# How many sine functions does a Si/SiGe film with one band step need?

**Question.** I solve the one-dimensional effective-mass Schrödinger equation for electrons in a model Si/SiGe film of total thickness $L=$ 12 nm. The Si layer fills $0<x<x_0$ with $x_0=$ 5 nm, and SiGe fills the rest. Hard walls stand at $x=0$ and $x=L$. I assume a conduction-band step $\Delta V=$ 0.15 eV, upward from Si to SiGe, and an assumed mass $m=$ 0.9 $m_e$ in both layers. Energies count from the band edge in Si.

My solver diagonalises the Hamiltonian in the lowest $N$ sine functions of the box.

1. By how much is the lowest level too high at $N=$ 40?
2. What $N$ brings the leading error estimate below 0.15 µeV?

---

**Answer.** The leading error is

$$
E_N-E\simeq\frac{2m\,\Delta V^2\,|\psi(x_0)|^2L^3}{3\pi^4\hbar^2N^3},
$$

where $\psi$ is the normalised exact state. For your film this gives 1.60 µeV at $N=$ 40, and the estimate falls below your tolerance from $N=$ 89.0 on. Here is the derivation, then the numbers.

## Step 1: the sine coefficients of the exact state

The basis functions and their kinetic energies are

$$
\varphi_n=\sqrt{\tfrac2L}\,\sin k_nx,\qquad k_n=\frac{n\pi}{L},\qquad \varepsilon_n=\frac{\hbar^2k_n^2}{2m}.
$$

Take $\psi$ real and write $c_n=\langle\varphi_n|\psi\rangle$. With constant mass, $\psi$ and $\psi'$ are continuous at $x_0$. The second derivative is

$$
\psi''=\frac{2m}{\hbar^2}(V-E)\psi .
$$

It vanishes at both walls and jumps at $x_0$ by

$$
J=\frac{2m\,\Delta V}{\hbar^2}\,\psi(x_0).
$$

Two integrations by parts produce no boundary terms, so $c_n=-k_n^{-2}\int_0^L\varphi_n\psi''\,dx$. A third one, done separately on each side of the step, picks up the jump:

$$
c_n=-\sqrt{\frac2L}\,\frac{J\cos k_nx_0}{k_n^3}+O(n^{-4}).
$$

The jump in $\psi''$ thus sets the $n^{-3}$ decay of the coefficients.

## Step 2: from missing coefficients to the energy error

Let $P$ project on the first $N$ sines and let $Q=1-P$. The solver returns $u$ with $Pu=u$ and $PHu=E_Nu$. Scale it so that $\langle\psi|u\rangle=1$. Then

$$
\langle P\psi|H|u\rangle=E_N,\qquad \langle\psi|H|u\rangle=E .
$$

Subtract the two. Kinetic energy does not couple $P$ to $Q$, which leaves an identity:

$$
E_N-E=-\langle Q\psi|V|u\rangle .
$$

Next, replace $u$ by $\psi$. Projecting $(H-E)\psi=0$ gives

$$
(PHP-E)P\psi=-PVQ\psi ,
$$

whose right side has norm at most $|\Delta V|\,\|Q\psi\|$. The level is nondegenerate, and the Ritz values converge to the exact levels. For large $N$ the other Ritz values therefore keep a finite distance from $E$, so the part of $P\psi$ orthogonal to $u$ is $O(\|Q\psi\|)$. Hence $\|u-\psi\|=O(\|Q\psi\|)$, and the replacement costs $O(\|Q\psi\|^2)=O(N^{-5})$.

The Schrödinger equation also gives $\langle\varphi_n|V|\psi\rangle=(E-\varepsilon_n)c_n$. Therefore

$$
E_N-E=\sum_{n>N}(\varepsilon_n-E)\,c_n^2+O(N^{-5}).
$$

The term with $E$ is itself $O(N^{-5})$. Inserting the coefficients from step 1 yields

$$
E_N-E=\frac{4m\,\Delta V^2\psi(x_0)^2L^3}{\pi^4\hbar^2}\sum_{n>N}\frac{\cos^2(n\pi x_0/L)}{n^4}+O(N^{-4}).
$$

Write $\cos^2\alpha=\tfrac12(1+\cos2\alpha)$. For $0<x_0<L$ the partial sums of $\cos(2\pi nx_0/L)$ are bounded, so summation by parts makes the oscillating tail $O(N^{-4})$. The other half contributes

$$
\frac12\sum_{n>N}\frac1{n^4}=\frac1{6N^3}+O(N^{-4}),
$$

and the formula at the top follows. By the min–max theorem the error cannot be negative: the truncated basis never puts the level too low.

## Step 3: the exact lowest state of your film

Let $b=L-x_0$. For $0<E<\Delta V$, define

$$
k=\frac{\sqrt{2mE}}{\hbar},\qquad \kappa=\sqrt{\frac{2m\,\Delta V}{\hbar^2}-k^2}.
$$

The state is proportional to $\sin kx$ in Si and to $\sinh\kappa(L-x)$ in SiGe. Matching $\psi'/\psi$ at $x_0$ gives

$$
k\cot kx_0=-\kappa\coth\kappa b .
$$

There is no root for $0<kx_0\le\pi/2$, because the left side is nonnegative there and the right side is negative. Between $\pi/2$ and $\pi$ the left side falls from zero to $-\infty$ while the right side rises, so there is one root. This whole interval lies below the step, since $\hbar^2(\pi/x_0)^2/2m=$ 16.7 meV is less than $\Delta V$. The root is the lowest level:

- $k=$ 0.567 nm⁻¹
- $\kappa=$ 1.79 nm⁻¹
- $E=$ 13.61504 meV

Normalisation over both layers gives

$$
\psi(x_0)^2=\frac{\sin^2kx_0}{\dfrac{x_0}{2}-\dfrac{\sin2kx_0}{4k}+\dfrac{\sin^2kx_0}{\sinh^2\kappa b}\left(\dfrac{\sinh2\kappa b}{4\kappa}-\dfrac b2\right)} ,
$$

which evaluates to 0.0327 nm⁻¹.

## Step 4: your two answers

Collect everything except $N$ in one energy:

$$
C=\frac{2m\,\Delta V^2\psi(x_0)^2L^3}{3\pi^4\hbar^2},\qquad E_N-E\simeq\frac{C}{N^3}.
$$

The units are $(\mathrm{eV\,nm^2})^{-1}\,\mathrm{eV^2}\,\mathrm{nm^{-1}}\,\mathrm{nm^3}=\mathrm{eV}$. With $m/\hbar^2=$ 11.8 (eV nm²)⁻¹, you get $C=$ 103 meV.

**1.** At $N=$ 40 the lowest level is too high by about 1.60 µeV.

**2.** For a tolerance $\delta=$ 0.15 µeV, the condition $C/N^3<\delta$ means

$$
N>\left(\frac C\delta\right)^{1/3},
$$

whose right side is 88.13. The smallest integer that satisfies it is $N=$ 89.0.

## Check by direct diagonalisation

The kinetic energy is diagonal, with entries $\varepsilon_n$. For $p\ne r$ the step contributes

$$
V_{pr}=\frac{\Delta V}{\pi}\left[\frac{\sin\big((p+r)\pi x_0/L\big)}{p+r}-\frac{\sin\big((p-r)\pi x_0/L\big)}{p-r}\right],
$$

and on the diagonal

$$
V_{pp}=\Delta V\left[1-\frac{x_0}{L}+\frac{\sin(2p\pi x_0/L)}{2p\pi}\right].
$$

Subtracting the level of step 3 from the lowest eigenvalue gives the actual error:

| $N$ | Lowest eigenvalue (meV) | Actual error (µeV) | $C/N^3$ (µeV) |
|---:|---:|---:|---:|
| 40 | 13.61663 | 1.59 | 1.60 |
| 100 | 13.61514 | 0.102 | 0.103 |

At $N=$ 100 the actual error, and not just its estimate, is below your tolerance. These energies belong to the model with the assumed step and mass. If you change either one, recompute $\psi(x_0)^2$ as well as the prefactor, because the state at the step changes too.

The number $N$ of sine functions is varied in the plot, which compares the estimate $C/N^3$ with the actual error from direct diagonalisation, for fixed $L=$ 12 nm, $x_0=$ 5 nm, $\Delta V=$ 0.15 eV and $m=$ 0.9 $m_e$. On the logarithmic axes the estimate is a straight line, and the points at $N=$ 40 and $N=$ 100 lie close to it. The line falls below the tolerance $\delta$ just before $N=$ 89.

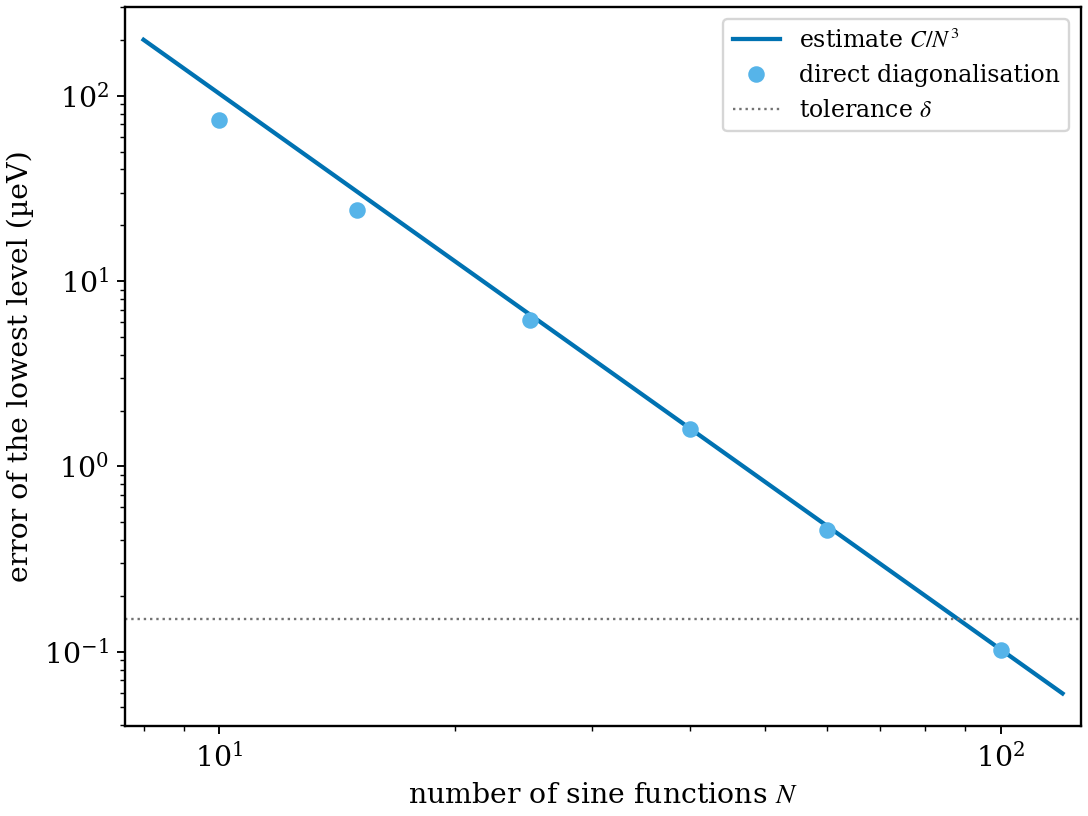

